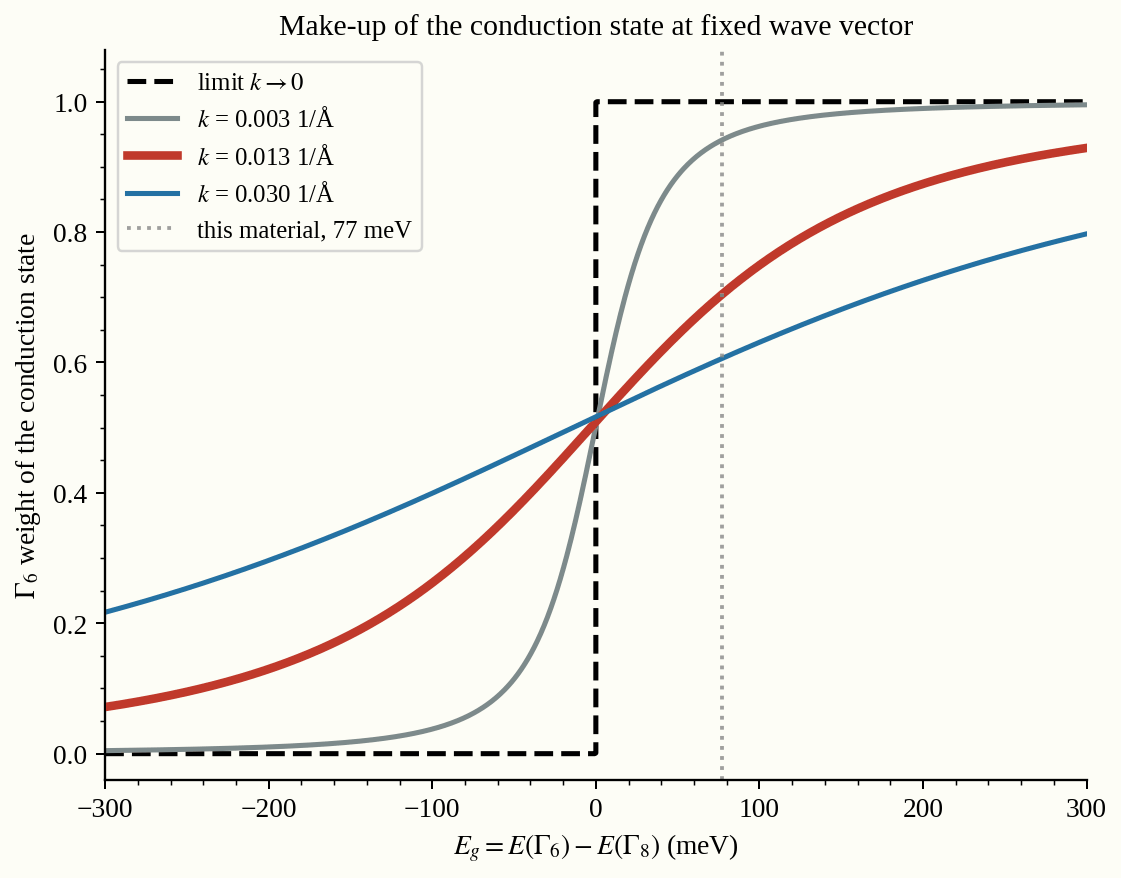

**Claim.** In the three-level Kane model, the jump in the $\Gamma_6$ weight at band inversion exists only at $k=0$. Any finite wave vector removes it.

**Setup.** Let $g=E_g$, measure energy from $\Gamma_8$, and let $P$ be the Kane matrix element and $\Delta$ the spin-orbit splitting. Leaving out the free-electron term and remote bands, the coupled states obey

$$H=\begin{pmatrix} g & a & b\\ a & 0 & 0\\ b & 0 & -\Delta\end{pmatrix},\qquad a=\sqrt{\tfrac23}\,Pk,\quad b=\sqrt{\tfrac13}\,Pk .$$

The heavy holes are decoupled and stay at zero energy. The conduction state is the highest root $E(g)$, with $\Gamma_6$ weight $W$.

**Proof.** Only one matrix element depends on $g$, so the Hellmann–Feynman theorem gives

$$W=\frac{dE}{dg}$$

wherever the root is nondegenerate. A jump in $W$ is therefore a kink in $E$, which requires two roots to meet.

Suppose they did. From the two degenerate eigenvectors one could build a combination with no $\Gamma_6$ component. The last two rows of $H$ then force it to be purely $\Gamma_8$ or purely split-off, and the first row demands $a=0$ or $b=0$. For $k\neq0$ neither holds, so the roots never meet and $W$ is smooth. At $k=0$ the levels do cross: $E=\max(g,0)$, whose slope is the dashed step. $\blacksquare$

**How wide is the smooth step?** Letting $\Delta\to\infty$ leaves two levels:

$$W=\frac12\left[1+\frac{g}{\sqrt{g^2+4a^2}}\right].$$

The weight reaches $3/4$ at $g=2a/\sqrt3$, a distance proportional to $k$.

**Test.** With $P=8.40$ eV Å, the red curve has $a\approx89$ meV, so it should reach $0.75$ near $103$ meV. Scaling by $k$ puts the same point near $24$ meV for grey and $240$ meV for blue. Lay a ruler across the figure at height $0.75$ and read off the three intersections: their spacing tests the proportionality, with no fitted width.

The small remainder shows at $E_g=0$. Two levels would give exactly one half there, but the blue curve passes visibly higher. The split-off level, $1.03$ eV below $\Gamma_8$, repels $\Gamma_6$ upwards and so acts like a small positive gap.

Now go down the dotted line from grey to red to blue. The gap is fixed, yet the state loses $\Gamma_6$ character because $a$ grows with $k$. The band order is written clearly into the conduction state only while $2a$ is small compared with $|E_g|$; farther out, the coupling sets the mixture.

A run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
